A virtual photon of squared mass $s$ decays into a massless fermion (momentum $p_1$), an antifermion ($p_2$) and a real photon ($k$). To first order in the fine-structure constant $\alpha$, the rate relative to the Born rate, the leading-order rate without radiation, is

$$\frac{\Gamma_{\rm res}}{\Gamma_0}=\frac{\alpha}{2\pi}\iint (y_1y_2W)\,d\ln y_1\,d\ln y_2 ,$$

where $W$ is the emission weight. The map shows the integrand; the curves give the integral when both variables must exceed the same cut $y_c$.

A detector has unequal cuts: $y_1>10^{-4}$ but $y_2>10^{-2}$.

1. Find its resolved rate from the figure, without evaluating an integral.
2. The $y_1$ cut is lowered to $10^{-5}$, with the other unchanged. Predict the new rate.

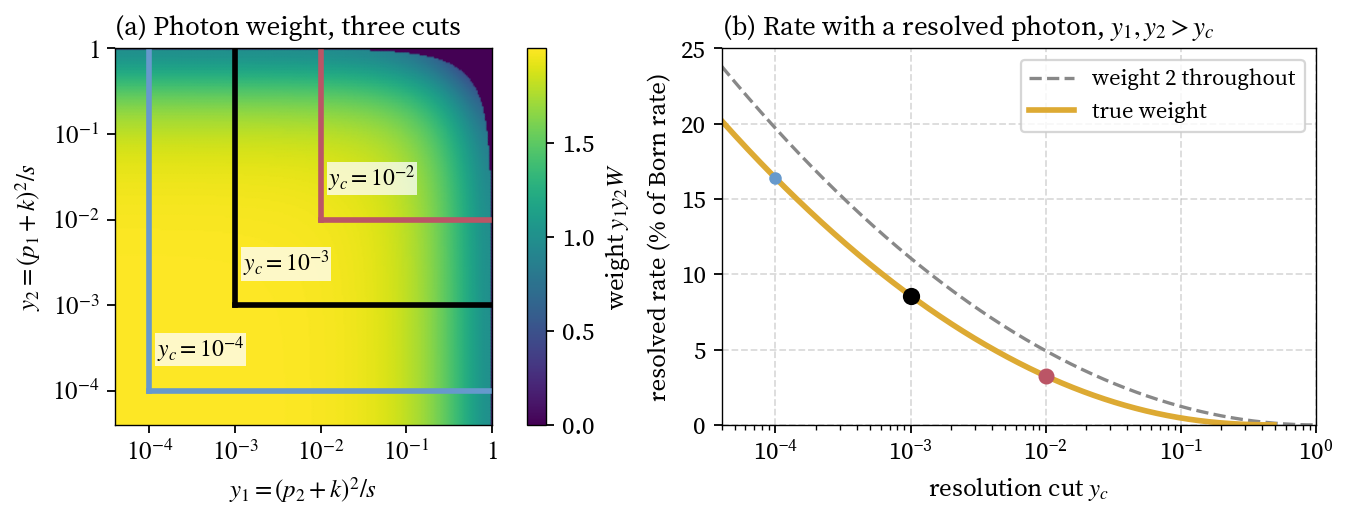

**Solution**

**1.** Extend the red horizontal line in panel (a) leftwards to the blue vertical line. The accepted region is the red-framed square, $A$, plus the rectangle $B$ to its left. The map is symmetric about its diagonal, so the mirror image of $B$, below $A$, contributes equally. The blue frame also contains a corner block $C$, with both variables between $10^{-4}$ and $10^{-2}$. Hence

$$A+2B+C=16.4\%,\qquad A=3.3\%,$$

from the blue and red points in panel (b).

Block $C$ is almost uniformly yellow, with weight close to 2, and measures two decades by two. The dashed curve at $y_c=10^{-2}$ gives the contribution of a square of exactly this size and weight. Its position doesn't matter, so $C\approx4.9\%$. Then

$$B\approx\frac{16.4-3.3-4.9}{2}\%=4.1\%,\qquad A+B\approx7.4\%.$$

**2.** Above the red line's height, the colours hardly change horizontally once $y_1$ is small. Each further decade in $y_1$ therefore adds half of the two-decade rectangle $B$, about 2%. The new rate is about 9.4%.

Lowering one cut adds strips of fixed height, so the rate grows linearly in its logarithm. Lowering both together lengthens both sides, which produces the squared logarithm behind the upward bend in panel (b).